## Appendix. Asymptotes of the APW determinant

Rydberg units are used, $\hbar=2m=1$ and $e^2/4\pi\varepsilon_0=2$. Lengths are in bohr ($a_0$), energies are in Ry, and $H=-\nabla^2+V$. A cell of volume $\Omega$ contains one sphere of radius $R$ centred at the origin. The spheres do not overlap, and $V=0$ in the interstitial region between them. Inside a sphere, the channel of angular momentum $l$ feels a real, piecewise continuous potential $V_l(r)$ with $rV_l$ bounded. Slater's muffin-tin potential is the case in which all $V_l$ are equal.

The radial function $u_l(r,E)$ is the regular solution of

$$
(r^2u_l')'=\left[l(l+1)+r^2(V_l-E)\right]u_l ,\qquad u_l/r^l\to1\quad(r\to0). \tag{1}
$$

It is real for real $E$ and analytic in $E$. A prime denotes $\partial/\partial r$ and a dot $\partial/\partial E$. The logarithmic derivative and the norm are

$$
L_l(E)=\frac{u_l'(R,E)}{u_l(R,E)},\qquad N_l(E)=\int_0^R u_l^2\,r^2\,dr .
$$

The basis consists of $n$ augmented plane waves (APWs) with distinct wave vectors $\mathbf k_G=\mathbf k+\mathbf G$, where $\mathbf G$ is a reciprocal lattice vector. In the interstitial region $\phi_G=\Omega^{-1/2}e^{i\mathbf k_G\cdot\mathbf r}$. In the sphere

$$
\phi_G=\sum_{l\le l_{\max}}\sum_{m}(B_l)^*_{Gm}\,\frac{u_l(r,E)}{u_l(R,E)}\,Y_{lm}(\hat{\mathbf r}),\qquad
(B_l)_{Gm}=\frac{4\pi(-i)^l}{\sqrt\Omega}\,j_l(k_GR)\,Y_{lm}(\hat{\mathbf k}_G), \tag{2}
$$

with orthonormal spherical harmonics $Y_{lm}$ and spherical Bessel functions $j_l$. By the Rayleigh expansion, $(B_l^\dagger v)_m$ is the $lm$ component on the sphere surface of the plane-wave sum with coefficients $v_G$. The APW matrix is $M_{GG'}(E)=\mathcal Q(\phi_G,\phi_{G'})$, where

$$
\mathcal Q(\phi,\psi)=\int\left[\nabla\phi^*\cdot\nabla\psi+\phi^*(V-E)\psi\right]d^3r
$$

is integrated over the sphere and the interstitial region separately. Where $M$ is finite, a band state of this basis is a solution $v\ne0$ of $M(E)v=0$. The number of negative eigenvalues of $M(E)$ is written $n_-(E)$.

### Problem 1. The matrix

Express $M$ through the logarithmic derivatives.

**Solution.** In the interstitial region the integrand is $(\mathbf k_G\cdot\mathbf k_{G'}-E)\,\phi_G^*\phi_{G'}$. The integral of $\phi_G^*\phi_{G'}$ over that region is the plane-wave integral over the cell minus that over the sphere,

$$
\Theta_{GG'}=\delta_{GG'}-\frac{4\pi R^3}{\Omega}\,\frac{j_1(gR)}{gR},\qquad g=|\mathbf k_G-\mathbf k_{G'}| ,
$$

where the last fraction equals $1/3$ at $g=0$. In the sphere, different pairs $lm$ do not mix. Integration by parts with (1) gives for each of them

$$
\int_0^R\left[u_l'^2+\left(\frac{l(l+1)}{r^2}+V_l-E\right)u_l^2\right]r^2dr=R^2u_l(R)\,u_l'(R).
$$

Division by $u_l(R)^2$ turns this into $R^2L_l$, so that

$$
M_{GG'}=(\mathbf k_G\cdot\mathbf k_{G'}-E)\,\Theta_{GG'}+R^2\sum_{l\le l_{\max}}L_l(E)\,(B_lB_l^\dagger)_{GG'} . \tag{3}
$$

The addition theorem gives

$$
(B_lB_l^\dagger)_{GG'}=\frac{4\pi}{\Omega}(2l+1)\,j_l(k_GR)\,j_l(k_{G'}R)\,P_l(\hat{\mathbf k}_G\cdot\hat{\mathbf k}_{G'}), \tag{4}
$$

with the Legendre polynomial $P_l$. Thus $M$ is Hermitian, and each channel enters as a real function of energy times a fixed positive semidefinite matrix.

### Problem 2. Monotonicity

Show that the eigenvalues of $M$ decrease with $E$ wherever all $L_l$ are finite.

**Solution.** The energy derivative of (1) is

$$
(r^2\dot u_l')'=\left[l(l+1)+r^2(V_l-E)\right]\dot u_l-r^2u_l .
$$

Multiply it by $u_l$, subtract $\dot u_l$ times (1), and integrate from $0$ to $R$. The boundary term at the origin vanishes, which leaves

$$
R^2\left(u_l\dot u_l'-u_l'\dot u_l\right)_{r=R}=-N_l . \tag{5}
$$

Hence $\dot L_l=-N_l/[R^2u_l(R)^2]<0$, and

$$
\dot M=-\Theta+R^2\sum_l\dot L_l\,B_lB_l^\dagger . \tag{6}
$$

The matrix $\Theta$ is the Gram matrix of distinct plane waves on a region with interior points, so it is positive definite. Therefore $\dot M$ is negative definite, and every eigenvalue decreases strictly. As $E$ rises through a band energy, $n_-$ increases by the number of states at that energy.

### Problem 3. The pole and its rank

Let $u_l(R,E_l)=0$, and let all other channels be finite at $E_l$. Find the singular parts of $L_l$ and $M$.

**Solution.** The slope $u_l'(R,E_l)$ is not zero, since a solution of (1) with vanishing value and slope at $R$ would vanish identically. Equation (5) then gives $\dot u_l(R,E_l)=N_l/[R^2u_l'(R)]\ne0$, so the zero is simple. With $\epsilon=E-E_l$,

$$
L_l=\frac{c}{\epsilon}+O(1),\qquad c=\frac{R^2\,u_l'(R,E_l)^2}{\int_0^Ru_l(r,E_l)^2\,r^2dr}>0 . \tag{7}
$$

The logarithmic derivative has a vertical asymptote at $E_l$: it tends to $-\infty$ from below and to $+\infty$ from above. For $V_l=0$, for example, $u_l\propto j_l(\sqrt E\,r)$, and expansion about a zero of $j_l$ gives $c=2E_l/R$.

Insertion of (7) into (3) gives

$$
M(E)=A(E)+\frac{bb^\dagger}{\epsilon},\qquad b=R\sqrt c\,B_l , \tag{8}
$$

where $A$ is Hermitian and analytic at $E_l$. The matrix $b$ has $n$ rows and $2l+1$ columns, so the singular term has rank

$$
\rho=\operatorname{rank}B_l\le\min(n,\,2l+1).
$$

For $l=1$ the columns are independent linear combinations of the Cartesian components of $j_1(k_GR)\,\hat{\mathbf k}_G$. In that case $\rho$ is the dimension of the space spanned by those $\mathbf k_G$ for which $j_1(k_GR)\ne0$.

In a cell with several spheres, $\Theta$ remains the Gram matrix on the interstitial region. A sphere centred at $\boldsymbol\tau$ contributes channel terms as in (3), with row $G$ of $B_l$ multiplied by $e^{-i\mathbf k_G\cdot\boldsymbol\tau}$. If several spheres have a pole of channel $l$ at the same energy, (8) holds with their matrices $b$ placed side by side, and the rank is at most $2l+1$ per sphere.

### Problem 4. The determinant and the negative eigenvalues

Find the behaviour of $\det M$ and of $n_-$ at $E_l$.

**Solution.** Split the coefficient space into the range of $b$, of dimension $\rho$, and its orthogonal complement $W=\ker b^\dagger$. In an orthonormal basis adapted to this splitting,

$$
M=\begin{pmatrix}C/\epsilon+A_{11}&A_{12}\\A_{21}&A_{22}\end{pmatrix},
$$

where $C$ is the positive definite restriction of $bb^\dagger$ to its range. For small $\epsilon\ne0$ the block $T=C/\epsilon+A_{11}$ is invertible, with $T^{-1}=\epsilon\,(C+\epsilon A_{11})^{-1}$. The Schur complement

$$
S=A_{22}-\epsilon\,A_{21}(C+\epsilon A_{11})^{-1}A_{12}
$$

is therefore analytic at $\epsilon=0$, where it equals $A_{22}(E_l)$. Block elimination is a congruence of unit determinant that takes $M$ to $\operatorname{diag}(T,S)$. Hence $\det M=\det T\,\det S$, and by Sylvester's law of inertia the negative eigenvalues of $T$ and $S$ add up to $n_-$.

The first factor obeys $\det T=\epsilon^{-\rho}[\det C+O(\epsilon)]$. The block $T$ has $\rho$ negative eigenvalues just below $E_l$ and none just above.

For the second factor, let $\nu$ be the dimension of the kernel of $A_{22}(E_l)$. Channel $l$ is absent from $A_{22}$, because $B_l^\dagger$ vanishes on $W$. The remaining terms of (6) make $\dot A_{22}$ negative definite, and so

$$
\dot S(E_l)=\dot A_{22}-A_{21}C^{-1}A_{12}
$$

is negative definite too. By Rellich's theorem, the eigenvalues and eigenvectors of an analytic Hermitian matrix can be chosen analytic. The slope of each eigenvalue of $S$ is an expectation value of $\dot S$. The $\nu$ eigenvalues that vanish at $E_l$ thus cross zero linearly, from positive to negative, and the others keep their signs. Combining the two factors gives

$$
\det M=K\,\epsilon^{\nu-\rho}\,[1+O(\epsilon)],\qquad n_-(E_l+0)-n_-(E_l-0)=\nu-\rho , \tag{9}
$$

with a constant $K\ne0$. If $A_{22}(E_l)$ is nonsingular, then $\nu=0$ and $K=\det C\,\det A_{22}(E_l)$. The determinant then has a pole of order $\rho$, and $n_-$ drops by $\rho$.

### Problem 5. Decoupling from channel l

Find the limits of the eigenvalues and eigenvectors of $M$ at $E_l$, and interpret $\nu$.

**Solution.** Since $\epsilon M\to bb^\dagger$, there are $\rho$ eigenvalues that diverge as $\gamma_i/\epsilon$, where the $\gamma_i>0$ are the eigenvalues of $C$. The other $n-\rho$ stay bounded by Weyl's interlacing inequalities, because $M$ differs from the bounded matrix $A$ by a semidefinite term of rank $\rho$.

Let $\mu$ be a bounded eigenvalue and $v$ its normalised eigenvector. Rellich's theorem applied to $\epsilon M$ shows that both can be chosen analytic at $\epsilon=0$. The eigenvalue equation reads

$$
bb^\dagger v=\epsilon\,(\mu-A)\,v .
$$

As $b$ is injective on the range of $b^\dagger$, it follows that $b^\dagger v=O(\epsilon)$. In the limit,

$$
B_l^\dagger v=0,\qquad A_{22}(E_l)\,v=\mu v . \tag{10}
$$

This is the sense in which the plane waves decouple from channel $l$. Their sum has no component of angular momentum $l$ on the sphere surface, and the finite eigenvalues are those of a matrix that does not contain $L_l$.

The amplitude of channel $l$ inside the sphere is a ratio of two vanishing quantities. Define $\chi=\pm u_l(r,E_l)/\sqrt{N_l}$, with the sign that makes $\chi'(R)=\sqrt c/R$ positive. The value of $\dot u_l$ found in Problem 3 gives $u_l(r,E)/u_l(R,E)=R\sqrt c\,\chi(r)/\epsilon+O(1)$. The channel-$l$ part of $\sum_Gv_G\phi_G$ therefore tends to

$$
\chi(r)\sum_m\alpha_mY_{lm},\qquad \alpha=\lim_{\epsilon\to0}\frac{b^\dagger v}{\epsilon},\qquad b\,\alpha=(\mu-A)\,v ,
$$

which need not vanish. For $V_l=0$, a plane wave with squared wave vector $E_l$ shows the distinction: its radial component $j_l(\sqrt{E_l}\,r)$ is zero at $r=R$ but not throughout the sphere.

At $E=E_l$ the functions (2) are undefined, and band states are defined through $\mathcal Q$ instead. Give channel $l$ of each APW a fixed regular radial function that equals 1 at $R$, and add the functions $\chi Y_{lm}$ to the basis with coefficients $\alpha_m$. Integration by parts gives $\mathcal Q(\phi_G,\chi Y_{lm})=R^2\chi'(R)(B_l)_{Gm}=b_{Gm}$, while $\mathcal Q$ vanishes between any two of the added functions. The plane-wave block differs from $A(E_l)$ by a multiple of $B_lB_l^\dagger$. Stationarity of $\mathcal Q$ thus requires

$$
b^\dagger v=0,\qquad A(E_l)\,v+b\,\alpha=0 .
$$

These equations can be solved for $\alpha$ precisely when $v$ lies in $W$ and $A_{22}(E_l)v=0$. Hence $\nu$ is the number of band states at the pole energy itself. Solutions with $v=0$ and $b\alpha=0$, which exist if the columns of $b$ are dependent, have no plane-wave part and are not counted.

### Problem 6. Counting bands across asymptotes

Let $E_a<E_b$ be neither poles nor band energies. Find the number $\mathcal N$ of band states between them.

**Solution.** By Problem 2, each band state away from the poles raises $n_-$ by one. By (9) and Problem 5, a pole changes $n_-$ by the number of states at that pole minus its rank. Summation over the interval gives

$$
\mathcal N=n_-(E_b)-n_-(E_a)+\sum_{\text{poles}}\rho . \tag{11}
$$

This holds for any values of $\nu$. The sign of $\det M$ is $(-1)^{n_-}$, so the determinant has opposite signs at $E_a$ and $E_b$ if and only if $\mathcal N-\sum\rho$ is odd. A pole of odd rank can therefore produce a sign change without a band, or cancel the sign change due to a band.

### Problem 7. The 3p pole of a titanium model

Model the semicore p shell of titanium by a nucleus of charge $Z$ = 22, screened by a thin shell of opposite charge at an assumed radius $r_s$ = 0.85 $a_0$:

$$
V_1(r)=-\frac{2Z}{r}+\frac{2Z}{r_s}\quad(r<r_s),\qquad V_1(r)=0\quad(r_s\le r\le R).
$$

Assume $V_l=0$ for $l\ne1$ and a sphere radius $R$ = 2.4 $a_0$. All numbers below belong to this model. Locate the poles and zeros of $L_1$ in the window from $E_a$ = −3.2 Ry to $E_b$ = −2.6 Ry, and find $c$.

**Solution.** Put $p=ru_1$, $\kappa=\sqrt{-E}$ and $q=\sqrt{2Z/r_s+\kappa^2}$. For $r<r_s$, equation (1) is a Coulomb equation at energy $-q^2$, and its regular solution contains Kummer's function:

$$
p=r^2e^{-qr}\,{}_1F_1(2-Z/q;\,4;\,2qr).
$$

For $r>r_s$ the solutions are $p_\pm=e^{\pm\kappa r}[1\mp1/(\kappa r)]$, with Wronskian $p_-p_+'-p_-'p_+=2\kappa$. Matching value and slope gives

$$
p=a_+p_++a_-p_-,\qquad a_+=\left.\frac{p_-p'-p_-'p}{2\kappa}\right|_{r_s},\qquad a_-=\left.\frac{p\,p_+'-p'p_+}{2\kappa}\right|_{r_s},
$$

and $L_1=p'(R)/p(R)-1/R$.

The nodes identify the level. Across the window $q$ runs from 7.37 to 7.41 $a_0^{-1}$, so that $q>Z/3$ and $(Z/2-q)r_s>1$. The first inequality, together with $q<Z/2$, places $2-Z/q$ between $-1$ and $0$. All terms of the Kummer series after the leading 1 are then negative, and the function decreases with $r$. Its first two terms are $1-(Z/2-q)r$, so it is negative at $r_s$ and has one node in $r<r_s$.

For $r>r_s$ the ratio $p_+/p_-$ is monotonic, and $p$ has at most one zero there. At a pole that zero lies at $R$. Any pole in the window thus belongs to a function with one interior node. By Sturm's oscillation theorem there is one such function, the second p level, labelled 3p.

Solving $p(R)=0$ and evaluating (7) in the form $c=p'(R)^2/\int_0^Rp^2dr$ gives

$E_{3p}$ = -2.9081 Ry, $\quad c$ = 0.0285 Ry/$a_0$.

At the ends of the window $L_1$ is positive, with the values 1.42 $a_0^{-1}$ at $E_a$ and 1.45 $a_0^{-1}$ at $E_b$. Since it decreases on both sides of the pole, it has a single zero in the window, at $E_N$ = -2.9278 Ry. It is negative between $E_N$ and $E_{3p}$, an interval of width 0.0197 Ry, and positive in the rest of the window.

### Problem 8. The bands below the pole

Show that, for any $\mathbf k$ and any finite basis with $\rho=3$, the model has three band states in the window, all between $E_N$ and $E_{3p}$.

**Solution.** Separate the p channel by writing

$$
M=D+R^2L_1B_1B_1^\dagger .
$$

For $E<0$ the interstitial part of $D$ represents the integral of $|\nabla\psi|^2+\kappa^2|\psi|^2$ and is positive definite. In the other channels $u_l\propto i_l(\kappa r)$, a modified spherical Bessel function with a power series of positive terms, so that

$$
L_l=\frac lR+\kappa\,\frac{i_{l+1}(\kappa R)}{i_l(\kappa R)}>0\qquad(l\ne1).
$$

Hence $D$ is positive definite and has no pole in the window.

It follows that $M$ is positive definite wherever $L_1\ge0$. No band lies at such an energy, and $n_-(E_a)=n_-(E_b)=0$. At the pole, $A_{22}$ is the restriction of $D$ to $W$, so $\nu=0$. Equation (11) gives $\mathcal N=0-0+3=3$, and the three states lie in $E_N<E<E_{3p}$. By (9), the determinant has a pole of third order at $E_{3p}$, where $n_-$ falls from 3 to 0.

### Problem 9. The determinant at a zone-boundary point

Place the spheres on a body-centred cubic lattice with an assumed lattice constant $a$ = 6.2 $a_0$, so that $\Omega=a^3/2$ and the spheres do not overlap. Take the point H, $\mathbf k=(2\pi/a)(1,0,0)$, and $l_{\max}=6$. Use two shells of wave vectors: the six of type $(2\pi/a)(\pm1,0,0)$, of length $k_1$, and the eight $(2\pi/a)(\pm1,\pm1,\pm1)$, of length $k_2$. Find the 3p band energy and the asymptotes.

**Solution.** The matrix $M$ commutes with the cubic symmetry operations. Each shell supplies one normalised coefficient vector that is odd under $x\to-x$ and even under the reflections of $y$ and $z$. Its components are proportional to $(\mathbf k_G)_x$. These two vectors span an invariant subspace, and the $y$ and $z$ directions give two equivalent copies. The three copies contain the range of $B_1$.

By (4), the matrix in each copy is

$$
D_p+wL_1\beta\beta^{\mathsf T},\qquad w=\frac{4\pi R^2}{\Omega},\qquad \beta=\begin{pmatrix}\sqrt6\,j_1(k_1R)\\ \sqrt8\,j_1(k_2R)\end{pmatrix},
$$

where $D_p$ is the corresponding $2\times2$ block of $D$. The components of $\beta$ are 1.03 and 0.182, so each copy contributes rank one and $\rho=3$. The matrix determinant lemma, applied to each copy, gives

$$
\det M=\det D\,\left(1+\frac{L_1}{\lambda}\right)^3,\qquad \frac1{\lambda(E)}=w\,\beta^{\mathsf T}D_p^{-1}\beta>0 . \tag{12}
$$

The band condition is $L_1=-\lambda$. Its root is the threefold level $E_H$ = -2.9157 Ry, which lies 0.00758 Ry below the pole.

At the pole $\lambda$ = 2.31 $a_0^{-1}$. Equations (7) and (12) give $\det M\sim K/(E-E_{3p})^3$, with $K=(c/\lambda)^3\det D$ = 6.82 Ry$^{17}$. The three diverging eigenvalues behave as $\gamma/(E-E_{3p})$, with $\gamma=cw\,\beta^{\mathsf T}\beta$ = 0.0191 Ry$^2$.

The other eigenvector of each copy obeys (10), which here reads $\beta^{\mathsf T}v=0$. Its shell amplitudes have the ratio $v_2/v_1=-\beta_1/\beta_2$ = −5.69, at which the p components of the two shells cancel on the sphere. Its eigenvalue tends to $v^{\mathsf T}D_pv$ = 4.23 Ry.

Diagonalisation of the full $14\times14$ matrix (3), with an offset $\delta$ = 0.00001 Ry from the pole, gives the following values.

| Energy | Lowest eigenvalue (Ry) | Highest eigenvalue (Ry) | $n_-$ | $\det M$ (Ry$^{14}$) |
|---|---|---|---|---|
| $E_a$ | 0.503 | 5.23 | 0 | 2.86 × 10⁷ |
| $E_{3p}-\delta$ | −1900 | 5.00 | 3 | −6.79 × 10¹⁵ |
| $E_{3p}+\delta$ | 0.489 | 1910 | 0 | 6.85 × 10¹⁵ |
| $E_b$ | 0.474 | 4.76 | 0 | 7.82 × 10⁶ |

Between the two middle rows the determinant changes sign, yet (11) gives $\mathcal N=0-3+3=0$: this sign change is the asymptote. Between the first and last rows neither the sign nor $n_-$ differs, yet (11) gives $\mathcal N=3$. The triple zero at $E_H$ and the third-order pole at $E_{3p}$ compensate each other in both quantities, and the rank term in (11) recovers the three semicore states.

The energy $E$ is varied across the 3p pole in the plot of $|\det M/\det D|=|1+L_1/\lambda|^3$ at the point H, with $R$ = 2.4 $a_0$ and $a$ = 6.2 $a_0$ held fixed. On the logarithmic scale the triple zero at $E_H$ is a sharp dip and the third-order pole is a peak 0.00758 Ry above it; the determinant is negative only between the two. The pole term $(c/\lambda)^3/|E-E_{3p}|^3$, with $\lambda$ taken at the pole, follows the exact curve only close to $E_{3p}$ and misses the band.

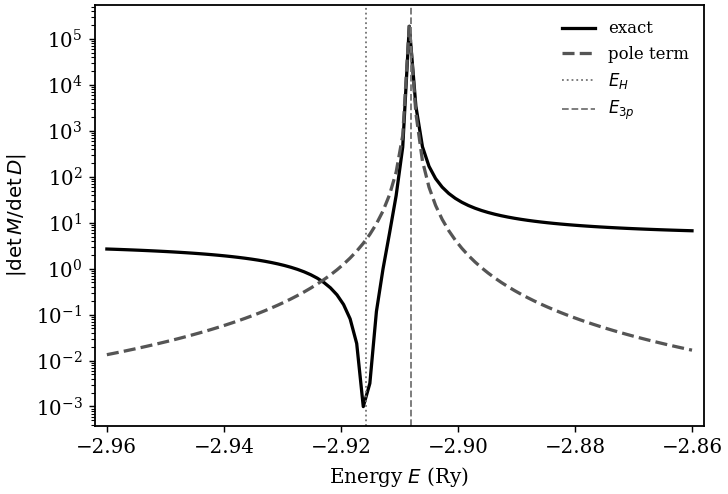

